# The Pauli Hamiltonian from a two-function Dirac model: Li²⁺

Eliminating the small component of the Dirac equation gives, to order $1/c^2$, a two-component Hamiltonian with three corrections: mass-velocity, Darwin and spin-orbit. This page derives that Hamiltonian and then repeats the elimination in a $2\times2$ matrix that can be diagonalised in closed form. For the ground state of Li²⁺ the matrix reproduces the Pauli energy shift and, after one exponent is optimised, the Dirac energy itself.

## Conventions

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, in which the speed of light is $c=1/\alpha$ = 137.035999. One electron moves with a static potential energy $V(\mathbf r)$ and no vector potential. Energies are measured from the rest energy $c^2$. The operators are $\mathbf p=-i\nabla$, $\mathbf l=\mathbf r\times\mathbf p$ and $\mathbf s=\boldsymbol\sigma/2$, where $\boldsymbol\sigma$ holds the Pauli matrices. For Li²⁺ the nucleus is a fixed point charge, so $V=-Z/r$ with $Z$ = 3.

The Dirac equation couples two two-component spinors, the large component $\phi$ and the small component $\chi$:

$$
V\phi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=E\phi,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\phi+(V-2c^2)\chi=E\chi. \tag{1}
$$

## The general statement

### Elimination

The second equation of (1) gives $\chi=c\,(2c^2+E-V)^{-1}\boldsymbol\sigma\cdot\mathbf p\,\phi$. Inserting this in the first gives

$$
\left[V+\tfrac12\,\boldsymbol\sigma\cdot\mathbf p\left(1+\frac{E-V}{2c^2}\right)^{-1}\boldsymbol\sigma\cdot\mathbf p\right]\phi=E\phi. \tag{2}
$$

Take $V$ and $\phi$ smooth and $|E-V|<2c^2$, so that the inverse can be expanded as a geometric series. We keep terms through $1/c^2$, use $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$ and collect the terms containing $E$ on the right:

$$
\left[H_0+\frac{\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p}{4c^2}\right]\phi=E\left(1+\frac{p^2}{4c^2}\right)\phi,\qquad H_0=\frac{p^2}{2}+V. \tag{3}
$$

### Renormalisation

To leading order $\chi=\boldsymbol\sigma\cdot\mathbf p\,\phi/(2c)$. The norm of the four-component state is therefore $\langle\phi|S|\phi\rangle$ with $S=1+p^2/(4c^2)$, the operator on the right of (3). The renormalised large component

$$
\psi=S^{1/2}\phi=\left(1+\frac{p^2}{8c^2}\right)\phi
$$

carries that whole norm through order $1/c^2$. Multiplying (3) from the left by $S^{-1/2}$ gives $H\psi=E\psi$, with $H=H_0+H_1/c^2$ and

$$
H_1=\tfrac14\,\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p-\tfrac18\left(p^2H_0+H_0\,p^2\right). \tag{4}
$$

Two identities simplify (4). The first follows from $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$, the second from $\sum_k[p_k,[p_k,V]]=-\nabla^2V$:

$$
\begin{aligned}
\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p&=\mathbf p\cdot V\mathbf p+\boldsymbol\sigma\cdot(\nabla V\times\mathbf p),\\
2\,\mathbf p\cdot V\mathbf p-p^2V-Vp^2&=\nabla^2V.
\end{aligned} \tag{5}
$$

The result is the **Pauli Hamiltonian**

$$
H=\frac{p^2}{2}+V-\frac{p^4}{8c^2}+\frac{\nabla^2V}{8c^2}+\frac{\boldsymbol\sigma\cdot(\nabla V\times\mathbf p)}{4c^2}. \tag{6}
$$

Its last three terms are the mass-velocity, Darwin and spin-orbit terms. For a point nucleus, $\nabla^2V=4\pi Z\,\delta(\mathbf r)$ and $\nabla V=Z\mathbf r/r^3$, so

$$
H_{\rm D}=\frac{\pi Z}{2c^2}\,\delta(\mathbf r),\qquad H_{\rm SO}=\frac{Z}{2c^2r^3}\,\mathbf l\cdot\mathbf s. \tag{7}
$$

For the Coulomb potential we use (6) in first-order perturbation theory and read $\langle p^4\rangle$ as the squared norm of $p^2$ acting on the state. The premise $|E-V|<2c^2$ is violated for $r<Z/(2c^2-E)$, which is 7.99 × 10⁻⁵ bohr for Li²⁺ at the nonrelativistic ground-state energy $E=-Z^2/2$. The step to (7) is thus formal, and the model below checks it without expanding any function of $r$.

## The smallest model: one function per component

Choose a normalised two-component function $g$ for the large component. The leading-order relation between $\chi$ and $\phi$ then fixes its partner $f$:

$$
\phi=A\,g,\qquad \chi=B\,f,\qquad f=\frac{\boldsymbol\sigma\cdot\mathbf p\,g}{P},\qquad P^2=\langle g|p^2|g\rangle .
$$

The function $f$ is normalised, and $\langle f|\boldsymbol\sigma\cdot\mathbf p|g\rangle=P$. Projecting the two equations of (1) on $g$ and $f$ gives the model:

$$
\begin{pmatrix}V_L&cP\\ cP&V_S-2c^2\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=E\begin{pmatrix}A\\B\end{pmatrix},\qquad V_L=\langle g|V|g\rangle,\quad V_S=\langle f|V|f\rangle. \tag{8}
$$

Eliminating $B$ gives (2) with numbers in place of operators:

$$
V_L+\frac{P^2}{2}\left(1+\frac{E-V_S}{2c^2}\right)^{-1}=E .
$$

This is a quadratic equation for $E$. Its lower root behaves as $-2c^2$ for large $c$ and represents the negative-energy branch. Its upper root is the electronic level,

$$
E_+=V_L+\frac{P^2}{q+\sqrt{q^2+P^2/c^2}},\qquad q=1-\frac{V_S-V_L}{2c^2}. \tag{9}
$$

For finite $P$, $V_L$ and $V_S$, expression (9) is analytic in $1/c^2$ near zero. Its expansion is $E_+=E_0+\varepsilon_1/c^2+O(c^{-4})$, with

$$
E_0=\frac{P^2}{2}+V_L=\langle g|H_0|g\rangle,\qquad \varepsilon_1=\frac{P^2V_S}{4}-\frac{P^2E_0}{4}. \tag{10}
$$

### Comparison with the general statement

By the definition of $f$, $P^2V_S=\langle g|\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p|g\rangle$. The first term of $\varepsilon_1$ is therefore the expectation value of the first term of (4). The second term of $\varepsilon_1$ comes from the norm operator $S$. Subtracting the expectation value of (4) from (10) leaves

$$
\varepsilon_1-\langle g|H_1|g\rangle=\tfrac14\,\mathrm{Re}\,\langle p^2g\,|\,(H_0-E_0)\,g\rangle. \tag{11}
$$

**If $g$ is an eigenfunction of $H_0$, the right side vanishes and $\varepsilon_1=\langle g|H_1|g\rangle$. If $g$ is also an eigenvector of $H_1$ restricted to that level of $H_0$, the $1/c^2$ term of the model equals the first-order Pauli shift.**

For other choices of $g$ the difference comes from renormalisation. In the model $g$ stands for $\phi$, whereas $H$ acts on $\psi$. Adding $p^2g/(8c^2)$ to $g$ changes the normalised expectation value of $H_0$, to first order, by the right side of (11) divided by $c^2$.

## The ground state of Li²⁺

### Matrix elements and closed-form solution

Take a 1s Slater function with exponent $\zeta$ and a constant unit spinor $\eta$:

$$
g=\sqrt{\zeta^3/\pi}\;e^{-\zeta r}\,\eta,\qquad \langle r^{-1}\rangle=\zeta,\qquad \langle r^{-2}\rangle=2\zeta^2 .
$$

Differentiation gives $\boldsymbol\sigma\cdot\mathbf p\,g=i\zeta\,(\boldsymbol\sigma\cdot\hat{\mathbf r})\,g$. Since $(\boldsymbol\sigma\cdot\hat{\mathbf r})^2=1$, we have $P=\zeta$, and $f$ has the same density as $g$. Hence $V_L=V_S=-Z\zeta$ and $q=1$, and (9) becomes

$$
E_+(\zeta)=-Z\zeta+c^2\left(\sqrt{1+\zeta^2/c^2}-1\right)
=\frac{\zeta^2}{2}-Z\zeta-\frac{\zeta^4}{8c^2}+\frac{\zeta^6}{16c^4}-\dots \tag{12}
$$

The binomial series converges for $\zeta<c$. At $\zeta=Z$ the function $g$ is the ground state of $H_0$, with $E_0=-Z^2/2$ = −4.5 hartree and $\varepsilon_1=-Z^4/8$.

The normalised eigenvector of (8) gives the weight of the small component,

$$
B^2=\frac12\left(1-\frac{1}{\sqrt{1+\zeta^2/c^2}}\right)=\frac{\zeta^2}{4c^2}+O(c^{-4}).
$$

At $\zeta=Z$ this weight is 1.1977 × 10⁻⁴, and its leading term, which equals $\langle g|S-1|g\rangle$, is 1.1982 × 10⁻⁴. The two terms of $\varepsilon_1$ in (10) are then $-Z^4/4$ and $+Z^4/8$. Replacing $S$ by 1 in (3) would remove the second term and double the shift.

### The three Pauli terms

**Mass-velocity.** From $p^2g=(2\zeta/r-\zeta^2)\,g$ we obtain

$$
\langle p^4\rangle=4\zeta^2\langle r^{-2}\rangle-4\zeta^3\langle r^{-1}\rangle+\zeta^4=5\zeta^4,
$$

so this term contributes $-5\zeta^4/(8c^2)$.

**Darwin.** The density at the nucleus is $\zeta^3/\pi$, so the delta function in (7) contributes $Z\zeta^3/(2c^2)$. The left side of the second identity in (5) gives the same value from convergent integrals. We have $\langle\mathbf p\cdot V\mathbf p\rangle=-Z\zeta^3$ and $\langle p^2g|Vg\rangle=-3Z\zeta^3$, and therefore

$$
\frac{2(-Z\zeta^3)-2(-3Z\zeta^3)}{8c^2}=\frac{Z\zeta^3}{2c^2}.
$$

This confirms the coefficient of the contact term for the point nucleus.

**Spin-orbit.** The function $g$ has no angular dependence, so $\mathbf l\,g=0$ and the contribution is zero.

Adding the three terms and comparing with (12) gives

$$
\langle H_1\rangle=-\frac{5\zeta^4}{8}+\frac{Z\zeta^3}{2},\qquad
\varepsilon_1-\langle H_1\rangle=\frac{\zeta^3(\zeta-Z)}{2}. \tag{13}
$$

The same difference follows from (11) with $(H_0-E_0)g=(\zeta-Z)(1/r-\zeta)\,g$. It vanishes at $\zeta=Z$, where the model and the Pauli Hamiltonian both give the shift $-Z^4/(8c^2)$. The single $1/c^2$ term of (12) is then the sum of the mass-velocity and Darwin terms, with the Darwin term cancelling four fifths of the mass-velocity term.

### Optimising the exponent

The closed form in (12) is a strictly convex function of $\zeta$. Its derivative vanishes when $\zeta/\sqrt{1+\zeta^2/c^2}=Z$. For $Z<c$ the minimum therefore lies at

$$
\zeta_*=\frac{Z}{\gamma},\qquad \gamma=\sqrt{1-Z^2/c^2}.
$$

For Li²⁺, $\zeta_*$ = 3.000719. This exceeds $Z$, so the model orbital is contracted relative to the nonrelativistic one. At the minimum the square root in (12) equals $1/\gamma$, and

$$
E_+(\zeta_*)=\frac{c^2-Z^2}{\gamma}-c^2=c^2(\gamma-1)=-\frac{Z^2}{2}-\frac{Z^4}{8c^2}-\frac{Z^6}{16c^4}-\dots \tag{14}
$$

This is Sommerfeld's formula for the Dirac ground-state energy of a point nucleus with $Z<c$. The energies coincide although the functions differ: both Dirac radial functions are proportional to $r^{\gamma-1}e^{-Zr}$, and both model functions to $e^{-\zeta_*r}$. Comparing (14) with (12) at $\zeta=Z$ shows that the optimisation leaves the $1/c^2$ term unchanged and reverses the sign of the $1/c^4$ term.

### Numbers

All entries are shifts from the nonrelativistic energy $-Z^2/2$.

| Quantity | Formula | Shift (hartree) | Shift (meV) |
|---|---|---|---|
| Mass-velocity | $-5Z^4/(8c^2)$ | −0.00269585 | -73.3578 |
| Darwin | $Z^4/(2c^2)$ | 0.00215668 | 58.6862 |
| Spin-orbit | 0 | 0 | 0 |
| Pauli sum, equal to $\varepsilon_1/c^2$ | $-Z^4/(8c^2)$ | −5.39170 × 10⁻⁴ | -14.6716 |
| Model at $\zeta=Z$ | (12), closed form | −5.39041 × 10⁻⁴ | -14.6680 |
| Model at $\zeta_*$, equal to Dirac | (14), closed form | −5.39299 × 10⁻⁴ | -14.6751 |

The model with $\zeta=Z$ lies 1.29 × 10⁻⁷ hartree above the Pauli value, and the Dirac energy lies 1.29 × 10⁻⁷ hartree below it. Both gaps match the next term of the series, whose magnitude is $Z^6/(16c^4)$ = 1.29 × 10⁻⁷ hartree.

The plot below extends the comparison to other nuclear charges at fixed $c$, with each shift divided by $Z^4/(8c^2)$ so that the Pauli sum lies at $-1$. The model at $\zeta=Z$ and the Dirac energy leave this value in opposite directions, at first by the equal amounts $Z^2/(2c^2)$ that the next term gives, only 2.4 × 10⁻⁴ for Li²⁺. At large $Z$ the higher terms break this symmetry: the Dirac shift departs further than the $1/c^4$ term predicts, and the model at $\zeta=Z$ less far.

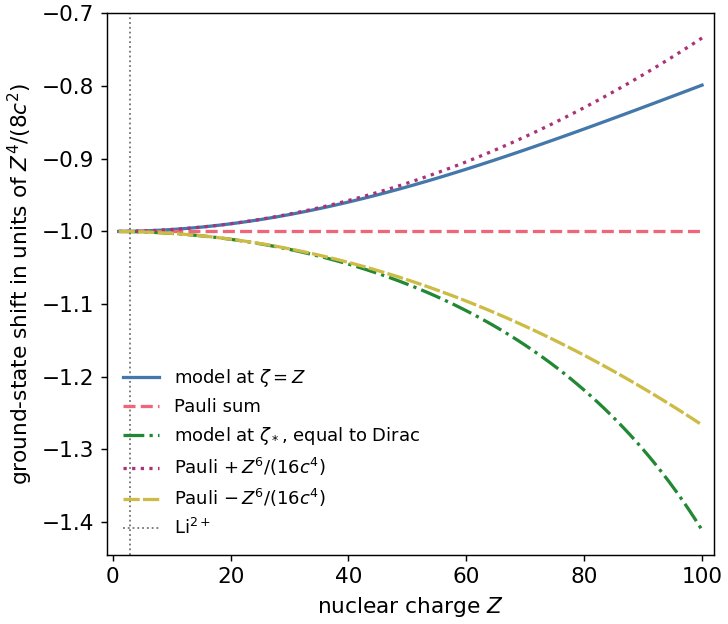

## The spin-orbit term in the same model

The ground state does not test the coefficient of $H_{\rm SO}$, so we apply (8) to the 2p levels of the same ion. Write $g=R(r)\,\Omega$, where the spin-angular function $\Omega$ has orbital quantum number $l=1$ and obeys $\boldsymbol\sigma\cdot\mathbf l\,\Omega=\lambda\Omega$. The eigenvalue is $\lambda=1$ for total angular momentum $j=3/2$ and $\lambda=-2$ for $j=1/2$. The operator $H_1$ conserves parity and total angular momentum, so it is diagonal in these states within the degenerate $n=2$ shell.

The identity $\boldsymbol\sigma\cdot\mathbf p=-i\,(\boldsymbol\sigma\cdot\hat{\mathbf r})(\partial_r-\boldsymbol\sigma\cdot\mathbf l/r)$ shows that the radial part of $f$ is proportional to $R'-\lambda R/r$. With $R\propto r\,e^{-\zeta r}$ this is $r\,e^{-\zeta r}$ for $j=3/2$ and $(3-\zeta r)\,e^{-\zeta r}$ for $j=1/2$, up to constant factors. Both levels have $P=\zeta$ and $V_L=-Z\zeta/2$. Their small components give $V_S=-Z\zeta/2$ and $V_S=-3Z\zeta/2$, respectively. In the model, the splitting thus arises from the different potential energies of the two small components.

Set $\zeta=Z/2$, which makes $g$ an eigenfunction of $H_0$. On the Pauli side, $\langle p^4\rangle=7\zeta^4/3$ and $\langle r^{-3}\rangle=\zeta^3/3$. The Darwin term vanishes because $R(0)=0$. With $\mathbf l\cdot\mathbf s=\lambda/2$, equation (7) gives $\langle H_{\rm SO}\rangle=\lambda\zeta^4/(6c^2)$. The coefficients of $1/c^2$ are:

| Level | Mass-velocity | Spin-orbit | Pauli sum | Model $\varepsilon_1$ from (10) |
|---|---|---|---|---|
| $2p_{3/2}$ | $-7\zeta^4/24$ | $\zeta^4/6$ | $-\zeta^4/8$ | $-\zeta^4/8$ |
| $2p_{1/2}$ | $-7\zeta^4/24$ | $-\zeta^4/3$ | $-5\zeta^4/8$ | $-5\zeta^4/8$ |

The last two columns agree, as (11) requires. The $j=3/2$ level lies higher by $\zeta^4/(2c^2)=Z^4/(32c^2)$, which for Li²⁺ corresponds to 29.584 cm⁻¹. The unexpanded roots (9) give 29.577 cm⁻¹, and the difference between the two values is of order $1/c^4$.